\section*{Problem}

A suspended carbon nanotube is modelled as a straight, homogeneous, linearly elastic rod with a solid circular cross-section. Its length is $L=$ 1000 nm. Its radius $r=$ 1 nm and Young modulus $E=$ 1000 GPa are assumed. The cross-section has area $A=\pi r^2$ and second moment $J=\pi r^4/4$. Both ends are clamped and immovable, and the straight rod is free of stress.

Let $w(x)$ be the deflection in one plane and $u(x)$ the axial displacement, with $0\le x\le L$ and primes denoting $d/dx$. The axial strain is taken as $e=u'+w'^2/2$ and the curvature as $w''$. The elastic energy is then
\begin{equation}
U=\frac{EJ}{2}\int_0^L w''^2\,dx+\frac{EA}{2}\int_0^L\left(u'+\frac{w'^2}{2}\right)^2dx .
\end{equation}
The two-coordinate model has one bending function and one axial function:
\begin{equation}
w=X\varphi(x),\qquad \varphi=\frac12\left(1-\cos\frac{2\pi x}{L}\right),\qquad u=b\,\sin\frac{4\pi x}{L}.
\end{equation}
Since $\varphi(L/2)=1$, $X$ is the midpoint deflection. The applied static force $F$ conjugate to $X$ is $F=dU/dX=k_1X+k_3X^3$, taken after $b$ has relaxed. The restoring force is $-F$.

\begin{itemize}
\item[(a)] Eliminate $b$ and find the stretching energy.
\item[(b)] Find $k_1$, $k_3$ and the deflection at which the two force terms are equal.
\item[(c)] Derive $k_3$ for a general fixed shape $\varphi$ and compare.
\item[(d)] Find a distributed load for which the two-coordinate solution satisfies the full equilibrium equations of the rod.
\item[(e)] Evaluate the stiffnesses, and the forces at $X=$ 5 nm.
\end{itemize}

\section*{Solution}

\subsection*{(a) Relaxing the axial coordinate [5 marks]}

The functions satisfy $\varphi=\varphi'=0$ and $u=0$ at both ends, as the clamps require. From $\varphi'=(\pi/L)\sin(2\pi x/L)$ and $\sin^2\theta=(1-\cos2\theta)/2$,
\begin{equation}
\frac{w'^2}{2}=\frac{\pi^2X^2}{4L^2}\left(1-\cos\frac{4\pi x}{L}\right).
\end{equation}
Adding $u'=(4\pi b/L)\cos(4\pi x/L)$ gives
\begin{equation}
e=\frac{\pi^2X^2}{4L^2}+\left(\frac{4\pi b}{L}-\frac{\pi^2X^2}{4L^2}\right)\cos\frac{4\pi x}{L}.
\end{equation}
The cosine averages to zero and its square to $1/2$, so the stretching energy is
\begin{equation}
U_{\mathrm s}=\frac{EAL}{2}\left[\left(\frac{\pi^2X^2}{4L^2}\right)^2+\frac12\left(\frac{4\pi b}{L}-\frac{\pi^2X^2}{4L^2}\right)^2\right].
\end{equation}
The second square is non-negative and vanishes at
\begin{equation}
b=\frac{\pi X^2}{16L}.
\end{equation}
This is the minimum over $b$. The strain is then uniform along the rod, and
\begin{equation}
U_{\mathrm s}=\frac{\pi^4EA}{32L^3}\,X^4 .
\end{equation}
Setting $b=0$ instead would multiply this energy by $3/2$, so the axial coordinate is needed for the correct coefficient.

\subsection*{(b) Linear and cubic stiffness [4 marks]}

The second derivative is $\varphi''=(2\pi^2/L^2)\cos(2\pi x/L)$, hence $\int_0^L\varphi''^2dx=2\pi^4/L^3$. The bending energy is $\pi^4EJX^2/L^3$. Differentiating the total energy with respect to $X$ gives
\begin{equation}
k_1=\frac{2\pi^4EJ}{L^3},\qquad k_3=\frac{\pi^4EA}{8L^3}.
\end{equation}
Both coefficients are positive, so stretching stiffens the rod. For the solid circular section $J/A=r^2/4$, and therefore
\begin{equation}
\frac{k_3}{k_1}=\frac{A}{16J}=\frac{1}{4r^2}.
\end{equation}
The terms $k_1X$ and $k_3X^3$ are equal at $X=\sqrt{k_1/k_3}=2r$, which is the rod diameter.

The total force bends away from the linear term and approaches the cubic one as the deflection passes through $X=2r$, where the two terms cross. Plotted on logarithmic axes are $F$ and its two terms against the midpoint deflection $X$, with $L=$ 1000 nm, $r=$ 1 nm and $E=$ 1000 GPa held fixed.

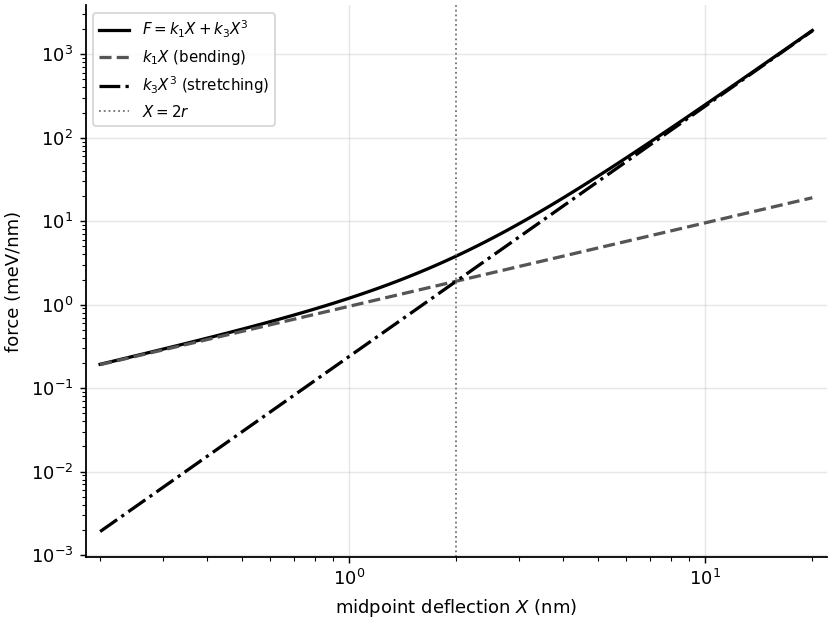

\subsection*{(c) Comparison with the general statement [4 marks]}

Let $\varphi$ be any smooth fixed shape that satisfies the clamped conditions, and let $u$ be free between the immovable ends. For fixed $w$ the energy is a convex quadratic functional of $u$, so its stationary point is a minimum. Stationarity requires
\begin{equation}
\frac{d}{dx}\left[EA\left(u'+\frac{w'^2}{2}\right)\right]=0 .
\end{equation}
The strain is therefore a constant $\bar e$. Integrating it over the length with $u(0)=u(L)=0$ gives
\begin{equation}
\bar e=\frac{X^2S}{2L},\qquad S=\int_0^L\varphi'^2\,dx .
\end{equation}
The stretching energy is $EAL\bar e^2/2=EAS^2X^4/(8L)$. Its derivative with respect to $X$ is $k_3X^3$ with
\begin{equation}
k_3=\frac{EA}{2L}\left(\int_0^L\varphi'^2\,dx\right)^2 .
\end{equation}
For the shape of the two-coordinate model $S=\pi^2/(2L)$, so
\begin{equation}
k_3=\frac{EA}{2L}\,\frac{\pi^4}{4L^2}=\frac{\pi^4EA}{8L^3},
\end{equation}
in agreement with part (b). The single axial function suffices because it cancels the whole non-uniform part of $w'^2/2$.

\subsection*{(d) Equilibrium of the continuous rod [4 marks]}

After relaxation the tension is uniform:
\begin{equation}
N=EA\bar e=\frac{\pi^2EA}{4L^2}X^2 .
\end{equation}
Axial equilibrium, $N'=0$, is satisfied. For a transverse load $p(x)$ per unit length, transverse equilibrium reads
\begin{equation}
EJ\,w''''-N\,w''=p(x).
\end{equation}
Inserting $w=X\varphi$ gives $p=-p_0\cos(2\pi x/L)$ with
\begin{equation}
p_0=\frac{8\pi^4EJ}{L^4}X+\frac{\pi^4EA}{2L^4}X^3 .
\end{equation}
The force conjugate to $X$ is
\begin{equation}
F=\int_0^Lp\,\varphi\,dx=\frac{p_0L}{4}=\frac{2\pi^4EJ}{L^3}X+\frac{\pi^4EA}{8L^3}X^3 .
\end{equation}
This reproduces $k_1$ and $k_3$ without differentiating the energy. Under this load, the two-coordinate result is an exact solution of the equilibrium equations that follow from the stated energy.

\subsection*{(e) Numerical values [3 marks]}

Inserting the given and assumed parameters yields:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\
\hline
$k_1$ & 0.955 & meV/nm$^2$\\
$k_3$ & 0.239 & meV/nm$^4$\\
$2r$ & 2 & nm\\
$b$ at $X=$ 5 nm & 0.00491 & nm\\
$N$ at $X=$ 5 nm & 1.21 & eV/nm\\
$k_1X$ at $X=$ 5 nm & 4.78 & meV/nm\\
$k_3X^3$ at $X=$ 5 nm & 29.8 & meV/nm\\
$F$ at $X=$ 5 nm & 34.6 & meV/nm
\end{tabular}
\end{center}

The general formula, with $S=$ 0.00493 nm$^{-1}$, gives $k_3=$ 0.239 meV/nm$^4$, equal to the model value. At this deflection the cubic term is 6.25 times the linear term, as $X^2/(4r^2)$ requires. These values belong to the model rod with its assumed radius and modulus.